# Symmetrised shifted fcc mesh as a simple cubic special-point set

**Premises.** Silicon is compiled with the diamond structure (Wing 2021). This structure has an fcc Bravais lattice, with cubic constant $a$, and the full cubic point group $O_h$. At fixed potential, the $k$-dependent part of the total energy per primitive cell is the Brillouin-zone mean of

$$f(\mathbf k)=\text{sum of the energies of the filled bands at }\mathbf k .$$

A space-group operation with rotational part $S$ commutes with the Hamiltonian and takes Bloch states at $\mathbf k$ to states of equal energy at $S\mathbf k$. Hence $f(S\mathbf k)=f(\mathbf k)$ for all $S\in O_h$. Also $f$ has the period of the reciprocal lattice $B$. Assume an absolutely convergent Fourier series over the direct lattice $A$:

$$f(\mathbf k)=\sum_{\mathbf R\in A} f_{\mathbf R}\,e^{i\mathbf k\cdot\mathbf R}.$$

The zone mean is $f_{\mathbf 0}$. The error of a mesh is its average of $f$ minus $f_{\mathbf 0}$. Points that differ by a vector of $B$ count as one point.

## 1. Lattices and the shifted mesh

Take

$$\mathbf a_1=\tfrac a2(0,1,1),\quad \mathbf a_2=\tfrac a2(1,0,1),\quad \mathbf a_3=\tfrac a2(1,1,0),$$

$$\mathbf b_1=\tfrac{2\pi}a(-1,1,1),\quad \mathbf b_2=\tfrac{2\pi}a(1,-1,1),\quad \mathbf b_3=\tfrac{2\pi}a(1,1,-1),$$

so that $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$.

A vector $\sum m_i\mathbf a_i$ equals $\frac a2(l_1,l_2,l_3)$ with $l_1=m_2+m_3$ and cyclic. Thus $l_1+l_2+l_3=2(m_1+m_2+m_3)$ is even. Conversely, $m_1=(-l_1+l_2+l_3)/2$ and cyclic are integers whenever the sum of the $l_j$ is even.

A vector $\sum p_i\mathbf b_i$ equals $\frac{2\pi}a(h_1,h_2,h_3)$ with $h_1=-p_1+p_2+p_3$ and cyclic. The $h_j$ differ by even numbers, so they are all even or all odd. Conversely, $p_1=(h_2+h_3)/2$ and cyclic are then integers.

The $q\times q\times q$ mesh shifted by half a step along each $\mathbf b_i$ is

$$M_0:\quad \mathbf k=\sum_{i=1}^3\frac{n_i+\frac12}{q}\,\mathbf b_i,\qquad n_i=0,\dots,q-1 .$$

Equivalently, $M_0=\mathbf s_0+B/q$ with

$$\mathbf s_0=\frac{\mathbf b_1+\mathbf b_2+\mathbf b_3}{2q}=\frac{\pi}{qa}(1,1,1).$$

The lattice $B/q$ is reciprocal to the supercell lattice $qA$. Its shortest vectors are $\frac{2\pi}{qa}(\pm1,\pm1,\pm1)$, and $\mathbf s_0$ is half of one of them. It is therefore an L point of the supercell.

## 2. The four equivalent shifts form a simple cubic grid

Under $O_h$, $\mathbf s_0$ goes to the eight vectors $\frac{\pi}{qa}(\pm1,\pm1,\pm1)$. Opposite vectors differ by a vector of $B/q$ and give the same mesh. Four shifts remain: $\mathbf s_0$ and

$$\mathbf s_j=\mathbf s_0-\frac{2\pi}{qa}\,\mathbf e_j,\qquad j=1,2,3,$$

where $\mathbf e_j$ are the Cartesian unit vectors. Let $M_j=\mathbf s_j+B/q$.

In units of $2\pi/(qa)$, $M_0$ is $\frac12(1,1,1)$ plus the integer triples of parity (even, even, even) or (odd, odd, odd). Subtracting $\mathbf e_j$ gives the triples in which component $j$ has one parity and the other two components have the opposite one. These four sets are disjoint and contain all eight parity classes. Therefore

$$U=M_0\cup M_1\cup M_2\cup M_3=\left\{\frac{2\pi}{qa}\left(\mathbf m+\tfrac12(1,1,1)\right):\ \mathbf m\in\mathbb Z^3\right\}.$$

This is a simple cubic grid shifted by half a step along each axis. Each $M_j$ has $q^3$ points modulo $B$, so $U$ has $4q^3$.

## 3. Which plane waves are integrated wrongly

For $\mathbf R=\sum m_i\mathbf a_i$, the average of $e^{i\mathbf k\cdot\mathbf R}$ over $M_0$ is a product of three geometric sums,

$$\frac1q\sum_{n=0}^{q-1}e^{2\pi i m(n+1/2)/q}=\begin{cases}(-1)^{m/q}, & q\text{ divides }m,\\ 0, & \text{otherwise.}\end{cases}$$

Only $\mathbf R\in qA$ survives. Write such a vector as $\mathbf R=q\sum m_i\mathbf a_i=\frac{qa}2(l_1,l_2,l_3)$, with new integers $m_i$. Its average over $M_0$ is $(-1)^{m_1+m_2+m_3}$. Going from $M_0$ to $M_j$ multiplies this by

$$e^{i(\mathbf s_j-\mathbf s_0)\cdot\mathbf R}=e^{-i\pi l_j}=(-1)^{l_j}.$$

The average over $U$ is the mean of the four:

$$\left\langle e^{i\mathbf k\cdot\mathbf R}\right\rangle_U=(-1)^{m_1+m_2+m_3}\;\frac{1+(-1)^{l_1}+(-1)^{l_2}+(-1)^{l_3}}4 .$$

Since $l_1+l_2+l_3$ is even, either all $l_j$ are even and the fraction is 1, or two are odd and it is 0. In the first case put $l_j=2p_j$. Then $\mathbf R=qa\,\mathbf p$ and $m_1+m_2+m_3=p_1+p_2+p_3$. Hence

$$\boxed{\;\langle f\rangle_U-f_{\mathbf 0}=\sum_{\mathbf p\in\mathbb Z^3,\ \mathbf p\ne\mathbf 0}(-1)^{p_1+p_2+p_3}f_{qa\mathbf p}\;}$$

The shortest vectors in the error have length $qa$. For a single plane wave, or an integrand without cubic symmetry, $M_0$ alone can err from the shortest vectors of $qA$ on, whose length is $qa/\sqrt2$. The union removes these terms.

## 4. What changes for the cubic-invariant energy

The reflection that reverses axis $j$ maps $\mathbf s_0$ to $\mathbf s_j$ and $B/q$ to itself, so it maps $M_0$ to $M_j$. Since $f$ is invariant, its average is the same on all four meshes:

$$\langle f\rangle_{M_0}=\langle f\rangle_{M_j}=\langle f\rangle_U .$$

For the total energy, $M_0$ thus has the error boxed above even before symmetrisation. The twelve terms at $qa/\sqrt2$ show how. The six vectors $\pm q\mathbf a_i$ carry the factor $-1$, the six vectors $\pm q(\mathbf a_i-\mathbf a_j)$ with $i<j$ carry $+1$, and $f_{\mathbf R}$ is equal on all twelve.

The unshifted mesh $B/q$, centred on $\Gamma$, has the factor $+1$ for every $\mathbf R\in qA$. Its error begins with $12f_{\mathbf R}$ at $|\mathbf R|=qa/\sqrt2$. For an invariant integrand, it is the half-step shift that moves the first error from $qa/\sqrt2$ to $qa$.

## 5. Irreducible points for $q=2n$

Write the points of $U$ as $\mathbf k=\frac{\pi}{qa}(o_1,o_2,o_3)$ with odd $o_j$. In these units, $B$ consists of the translations by $4q\,\mathbb Z^3$ and by $2q(1,1,1)+4q\,\mathbb Z^3$.

**First subgroup.** Let $H$ be generated by the translations $4q\,\mathbb Z^3$, the sign changes and the permutations of coordinates. Translations and sign changes bring each odd $o_j$ to exactly one value in $\{1,3,\dots,2q-1\}$. Permutations remove the order. The orbits of $H$ are therefore the multisets of three elements from $q$ values, and their number is $\binom{q+2}3$.

**Remaining operation.** Add $J:\ \mathbf o\mapsto 2q(1,1,1)-\mathbf o$, an inversion followed by a reciprocal-lattice translation. $H$ and $J$ generate all operations of $O_h$ and $B$. Conjugation by $J$ maps $H$ to itself: permutations are unchanged, translations are reversed, and $o_j\mapsto-o_j$ becomes $o_j\mapsto4q-o_j$. So $J$ maps orbits of $H$ to orbits of $H$, replacing each value $o$ in a multiset by $2q-o$.

**No orbit is its own partner.** The sum $\sigma=o_1+o_2+o_3$ of the multiset becomes $6q-\sigma$. A self-paired multiset would need $\sigma=3q$, which is even for $q=2n$, whereas a sum of three odd numbers is odd. All multisets thus form pairs, and

$$\boxed{\;N_{\rm irr}=\frac12\binom{q+2}3=\frac{q(q+1)(q+2)}{12}=\frac{n(n+1)(2n+1)}3\;}$$

One representative per pair is the multiset with $\sigma<3q$.

**Weights.** Let $\mu$ be the number of distinct orderings of the multiset: 6, 3 or 1. Its $H$-orbit contains $8\mu$ triples modulo $4q$, because $o$ and $-o$ are distinct modulo $4q$ for odd $o$. The partner under $J$ doubles this number, and identification by $2q(1,1,1)$ halves it again. The weight is

$$w=\frac{8\mu}{4q^3}=\frac{2\mu}{q^3}.$$

For $q=2$ the representatives are $\frac{2\pi}a\left(\frac14,\frac14,\frac14\right)$ with weight $\frac14$ and $\frac{2\pi}a\left(\frac34,\frac14,\frac14\right)$ with weight $\frac34$.

## 6. Numerical illustration: $q=2,4,6,8$

Model the filled-band energy on silicon's fcc lattice by

$$f(\mathbf k)=-V_0\sum_{\mathbf R\in A}e^{-R^2/\lambda^2}e^{i\mathbf k\cdot\mathbf R},$$

with assumed strength $V_0=$ 100 meV and assumed range $\lambda=$ 1.5 $a$. The function is cubic-invariant, its series converges absolutely, and its zone mean is $-V_0$. The energies below belong to this model.

**Special points.** The boxed error sum factorises over the three axes. With

$$d=2\sum_{m=1}^{\infty}(-1)^{m+1}e^{-(qam/\lambda)^2},$$

it gives

$$\delta_U=V_0\left[1-(1-d)^3\right]=V_0\,d\,(3-3d+d^2).$$

**$\Gamma$-centred mesh.** Here the sum runs over $\mathbf R=\frac{qa}2(l_1,l_2,l_3)$ with an even sum of the $l_j$, so either no $l_j$ or two of them are odd. Let

$$u=2\sum_{m=1}^{\infty}e^{-(qam/\lambda)^2},\qquad v=2\sum_{m=0}^{\infty}e^{-[qa(2m+1)/(2\lambda)]^2}$$

be the one-axis sums over even $l\neq0$ and over odd $l$. Then

$$\delta_\Gamma=-V_0\left[(1+u)^3+3(1+u)v^2-1\right].$$

**Direct evaluation for $q=2$.** Inserting the factor $\frac12[1+(-1)^{l_1+l_2+l_3}]$ allows the $l_j$ to run independently:

$$f=-\frac{V_0}2\left[\prod_{j=1}^3\theta(x_j)+\prod_{j=1}^3\theta(x_j+\pi)\right],\quad x_j=\frac{k_ja}2,\quad \theta(x)=\sum_{l=-\infty}^{\infty}e^{-(la/2\lambda)^2}\cos lx .$$

The two special points give −117 meV and −0.00176 meV. With weights $\frac14$ and $\frac34$ their average is −29.2 meV. Subtracting the zone mean $-V_0$ leaves 70.8 meV, in agreement with $\delta_U$.

| $q$ | points $4q^3$ | irreducible points | first error length | $\delta_U$ (meV) | $\delta_\Gamma$ (meV) |
|---|---|---|---|---|---|
| 2 | 32 | 2 | $2a$ | 70.8 | −840 |
| 4 | 256 | 10 | $4a$ | 0.489 | −34.8 |
| 6 | 864 | 28 | $6a$ | 6.75 × 10⁻⁵ | −0.403 |
| 8 | 2048 | 60 | $8a$ | 2.66 × 10⁻¹⁰ | −7.99 × 10⁻⁴ |

The fourth column refers to $U$. At each of the four $q$, the shifted set has the smaller error in magnitude for this model.

All four errors grow in magnitude with the range $\lambda$, yet at equal $q$ the shifted set stays below the $\Gamma$-centred mesh throughout the plotted range. The curves show $|\delta_U|$ and $|\delta_\Gamma|$ against $\lambda/a$ for $q=4$ and $q=8$, with $V_0$ held at 100 meV.

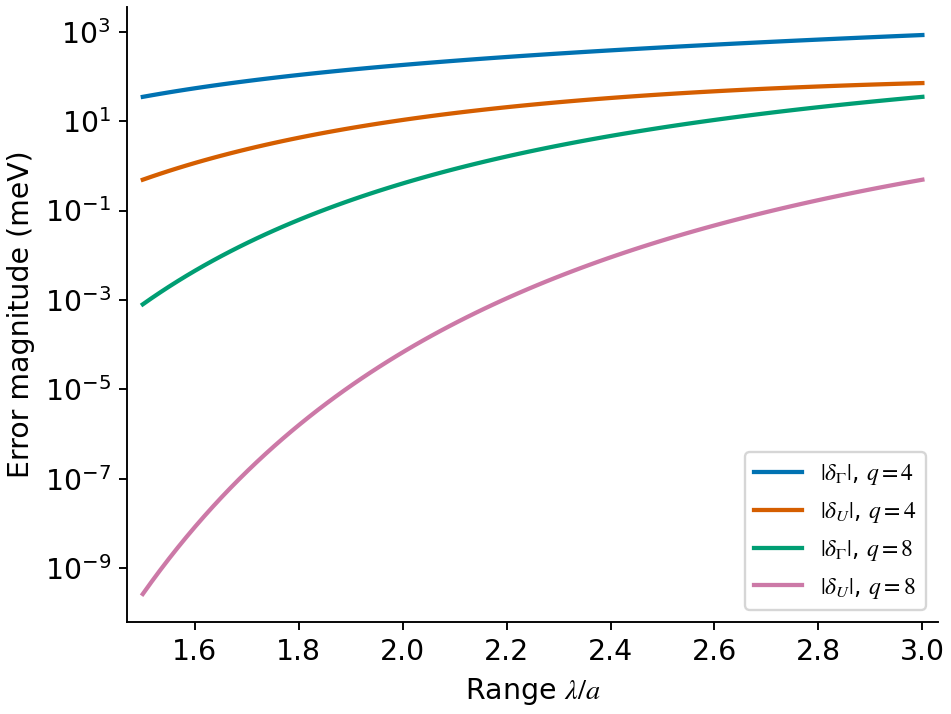

